# Above which field do standing lamellae beat flat ones?

**Question.** I have a symmetric PS-b-PMMA film, 1000 nm thick, at 170 °C between two flat electrodes. One block is preferred at both electrodes, so without a field the lamellae lie flat. I now hold the electrodes at a fixed voltage. Above which field do standing lamellae have the lower free energy, and how does the threshold follow from the permittivities of the blocks and the surface preference?

## Answer

Let $f$ be the volume fraction of block A, $\varepsilon_A$ and $\varepsilon_B$ the relative permittivities, $h$ the film thickness, and $W$ the free energy per film area by which the electrodes favour flat layers, both electrodes counted together. Standing lamellae win above

$$E_c=\sqrt{\frac{2W}{\varepsilon_0\,\Delta\varepsilon\,h}},\qquad 
\Delta\varepsilon=\frac{f(1-f)(\varepsilon_A-\varepsilon_B)^2}{f\varepsilon_B+(1-f)\varepsilon_A}.$$

Here $E=V/h$ is the applied voltage divided by the film thickness. The derivation finds the capacitance of each state, then the free energy that a fixed voltage minimises, and then compares the two states.

### Premises

1. The electrodes are the planes $z=0$, at potential $V$, and $z=h$, at potential zero. The film is laterally unbounded, and $S$ is an area of it that holds whole lamellar periods.
2. Each block is a homogeneous, isotropic, linear dielectric. The interfaces are sharp, the film holds no free charge, and $0<f<1$ with $\varepsilon_A\neq\varepsilon_B$.
3. Two states are compared. In the flat state all lamellar normals point along $z$. In the standing state all normals lie in the film plane, and each lamella runs from one electrode to the other.
4. Both states have the same temperature, thickness, composition and lamellar period $L$. The thickness is a whole number of periods.
5. Without a field, the free energy of the standing state exceeds that of the flat state by $WS$, with $W>0$. The field does not change $W$.

### Step 1: permittivity of the standing state

Try the uniform field $E=V/h$ along $z$ in both blocks. It has the right potential at both electrodes. At each A/B interface the field is tangential and continuous, as required. The displacement has no component normal to these interfaces, so its normal component is continuous too. Inside each block the displacement is uniform, so its divergence vanishes. The electrostatic problem with fixed electrode potentials and lateral periodicity has one solution, so this is it.

The charge density on the electrode at $z=0$ is $\varepsilon_0\varepsilon_A E$ where A touches it and $\varepsilon_0\varepsilon_B E$ where B does. The pattern does not vary with $z$, so A covers the area fraction $f$. The total charge is therefore

$$\frac{Q}{S}=\varepsilon_0\left[f\varepsilon_A+(1-f)\varepsilon_B\right]E .$$

Defining the effective permittivity by $Q/S=\varepsilon_0\varepsilon E$ gives

$$\varepsilon_{\rm st}=f\varepsilon_A+(1-f)\varepsilon_B .$$

### Step 2: permittivity of the flat state

Now the interfaces are perpendicular to the field. Without free charge in the film, the displacement $D_z$ has the same value in every layer, and it equals the charge density $Q/S$ at $z=0$. The local fields are $D_z/(\varepsilon_0\varepsilon_A)$ and $D_z/(\varepsilon_0\varepsilon_B)$. The A layers have total thickness $fh$, the B layers $(1-f)h$. Adding the voltage drops,

$$V=\frac{D_z h}{\varepsilon_0}\left[\frac{f}{\varepsilon_A}+\frac{1-f}{\varepsilon_B}\right].$$

With $V=Eh$ and $D_z=\varepsilon_0\varepsilon_{\rm fl}E$ this becomes

$$\varepsilon_{\rm fl}=\left[\frac{f}{\varepsilon_A}+\frac{1-f}{\varepsilon_B}\right]^{-1}
=\frac{\varepsilon_A\varepsilon_B}{f\varepsilon_B+(1-f)\varepsilon_A}.$$

The order and number of the layers drop out, because the voltage drops depend on the total thickness of each block.

### Step 3: the difference

Put both permittivities over the common denominator:

$$\varepsilon_{\rm st}-\varepsilon_{\rm fl}
=\frac{[f\varepsilon_A+(1-f)\varepsilon_B][f\varepsilon_B+(1-f)\varepsilon_A]-\varepsilon_A\varepsilon_B}{f\varepsilon_B+(1-f)\varepsilon_A}.$$

The numerator expands to

$$f(1-f)(\varepsilon_A^2+\varepsilon_B^2)+\left[f^2+(1-f)^2-1\right]\varepsilon_A\varepsilon_B .$$

Since $f^2+(1-f)^2-1=-2f(1-f)$, it equals $f(1-f)(\varepsilon_A-\varepsilon_B)^2$. Hence

$$\Delta\varepsilon=\varepsilon_{\rm st}-\varepsilon_{\rm fl}
=\frac{f(1-f)(\varepsilon_A-\varepsilon_B)^2}{f\varepsilon_B+(1-f)\varepsilon_A}>0 .$$

The sign does not depend on which block has the higher permittivity. The standing state has the larger capacitance in either case.

### Step 4: what a fixed voltage minimises

Let $F_0$ be the Helmholtz free energy of a given structure without a field, and $C=\varepsilon_0\varepsilon S/h$ its capacitance. Charge the film reversibly at constant temperature with the structure held in place. The electrical work is

$$\int_0^V V'\,dQ'=\int_0^V CV'\,dV'=\tfrac12 CV^2,$$

so $F=F_0+\tfrac12CV^2$.

Now let the structure change while the source keeps $V$ fixed. The source delivers the charge $dQ$ and does the work $V\,dQ$ on the film. The electrodes do not move, so there is no mechanical work. At constant temperature the second law gives $dF\le V\,dQ$, or

$$d(F-VQ)\le 0 .$$

The quantity that decides between the states is therefore

$$G=F-VQ=F_0+\tfrac12CV^2-CV^2=F_0-\tfrac12CV^2 .$$

The minus sign comes from the work of the source. At fixed voltage, a larger capacitance lowers $G$.

### Step 5: the threshold

With $V=Eh$, the electrical term per area is $-\tfrac12\varepsilon_0\varepsilon hE^2$. Subtracting the flat state from the standing one,

$$\frac{G_{\rm st}-G_{\rm fl}}{S}=W-\tfrac12\varepsilon_0\,\Delta\varepsilon\,hE^2 .$$

This is positive at $E=0$, falls as $E$ grows, and vanishes at

$$\boxed{E_c=\sqrt{\frac{2W}{\varepsilon_0\,\Delta\varepsilon\,h}}}$$

In terms of this field the difference reads

$$\frac{G_{\rm st}-G_{\rm fl}}{S}=W\left[1-\left(\frac{E}{E_c}\right)^2\right],$$

so standing lamellae have the lower free energy for $E>E_c$.

At fixed $W$ and $\Delta\varepsilon$, the surface cost is independent of thickness while the electrical gain per area grows as $h$. Thus $E_c\propto h^{-1/2}$. The critical voltage is

$$V_c=E_ch=\sqrt{\frac{2Wh}{\varepsilon_0\,\Delta\varepsilon}}\propto h^{1/2}.$$

A thicker film needs a lower field but a higher voltage.

### Step 6: $W$ from the interfacial tensions

Let both electrodes have the same interfacial tensions $\gamma_A$ and $\gamma_B$ against the blocks, with $\gamma_A<\gamma_B$. The flat state then puts A at both electrodes, with an A layer of half the usual thickness at each. A film of $n$ periods, $h=nL$, accommodates this without changing the period or the composition.

The area of internal A/B interface is also the same in both states. The flat film has $2n$ interfaces, hence an area $2n/h=2/L$ per volume. The standing film has two interfaces per period along the film plane, again $2/L$ per volume. Take the remaining bulk free energy per volume, set by the period and composition, to be independent of orientation, and assign no further energy to the line where an A/B interface meets an electrode. The electrode terms then remain:

- Flat: $2\gamma_A$ per film area.
- Standing: $2[f\gamma_A+(1-f)\gamma_B]$ per film area.

Their difference is

$$W=2(1-f)(\gamma_B-\gamma_A).$$

For a symmetric copolymer, $f=1/2$, this gives $W=\gamma_B-\gamma_A$ and $\Delta\varepsilon=(\varepsilon_A-\varepsilon_B)^2/[2(\varepsilon_A+\varepsilon_B)]$. The threshold becomes

$$E_c=\frac{2}{|\varepsilon_A-\varepsilon_B|}\sqrt{\frac{(\gamma_B-\gamma_A)(\varepsilon_A+\varepsilon_B)}{\varepsilon_0h}} .$$

### Why "fixed voltage" belongs in the question

Suppose instead that the flat film is charged to the field $E_0$ and then disconnected. The charge $Q=\varepsilon_0\varepsilon_{\rm fl}E_0S$ stays fixed, no source does work, and $F=F_0+Q^2/(2C)$ is the quantity to minimise. The difference is

$$\frac{F_{\rm st}-F_{\rm fl}}{S}=W+\frac{\varepsilon_0\varepsilon_{\rm fl}^2E_0^2h}{2}\left(\frac1{\varepsilon_{\rm st}}-\frac1{\varepsilon_{\rm fl}}\right)
=W-\tfrac12\varepsilon_0\,\Delta\varepsilon\,hE_0^2\,\frac{\varepsilon_{\rm fl}}{\varepsilon_{\rm st}} .$$

The standing state is still favoured by the field, but the initial field must exceed $E_c\sqrt{\varepsilon_{\rm st}/\varepsilon_{\rm fl}}$. This is higher than $E_c$, because the voltage would drop during reorientation.

### Numbers for your film

Take a model film of the PS-b-PMMA kind, with PMMA as block A and PS as block B. Your conditions fix $f=1/2$, $h=$ 1000 nm and 170 °C. The other parameters are assumed values for the model at that temperature:

- $\varepsilon_A=$ 6.0 and $\varepsilon_B=$ 2.5;
- $\gamma_B-\gamma_A=$ 2 × 10⁻⁴ J/m² at each electrode;
- $L=$ 40 nm, so that the film holds 25 periods.

The temperature enters through these parameters; the threshold formula has no separate factor of $T$.

The two permittivities are $\varepsilon_{\rm st}=$ 4.25 and $\varepsilon_{\rm fl}=$ 3.53, so $\Delta\varepsilon=$ 0.721. The surface advantage is $W=$ 2.00 × 10⁻⁴ J/m². Inserting these values gives

$E_c=$ 7.92 × 10⁶ V/m, or $V_c=$ 7.92 V across the film.

In this model, standing lamellae have the lower free energy once the fixed voltage exceeds $V_c$.

The thicker the film, the lower the field at which its curve crosses zero and standing lamellae take over. Plotted is the free-energy difference $(G_{\rm st}-G_{\rm fl})/S$ against the applied field, for your film and for a thinner and a thicker one, with $W=$ 2.00 × 10⁻⁴ J/m² and $\Delta\varepsilon=$ 0.721 held fixed.

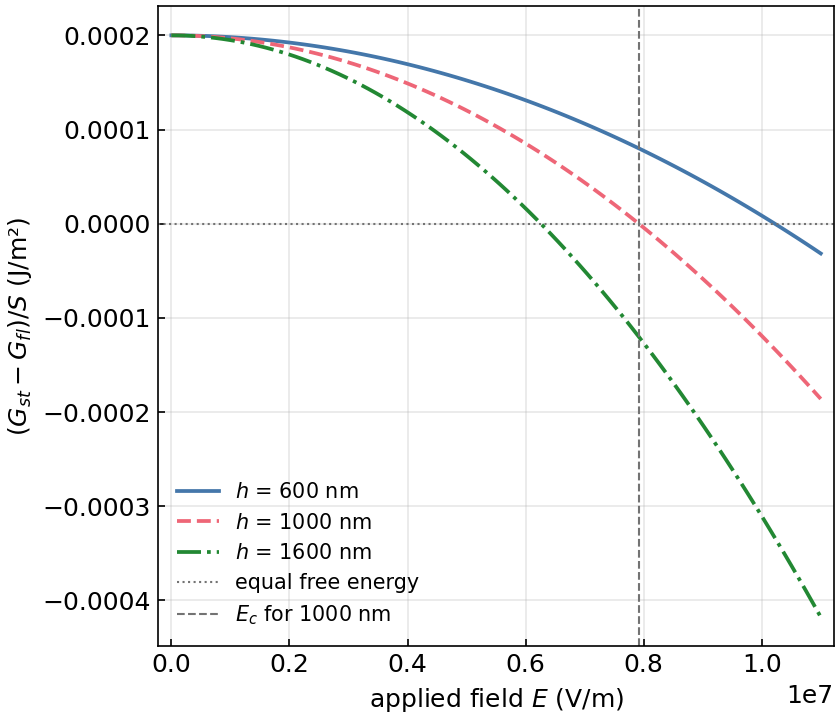

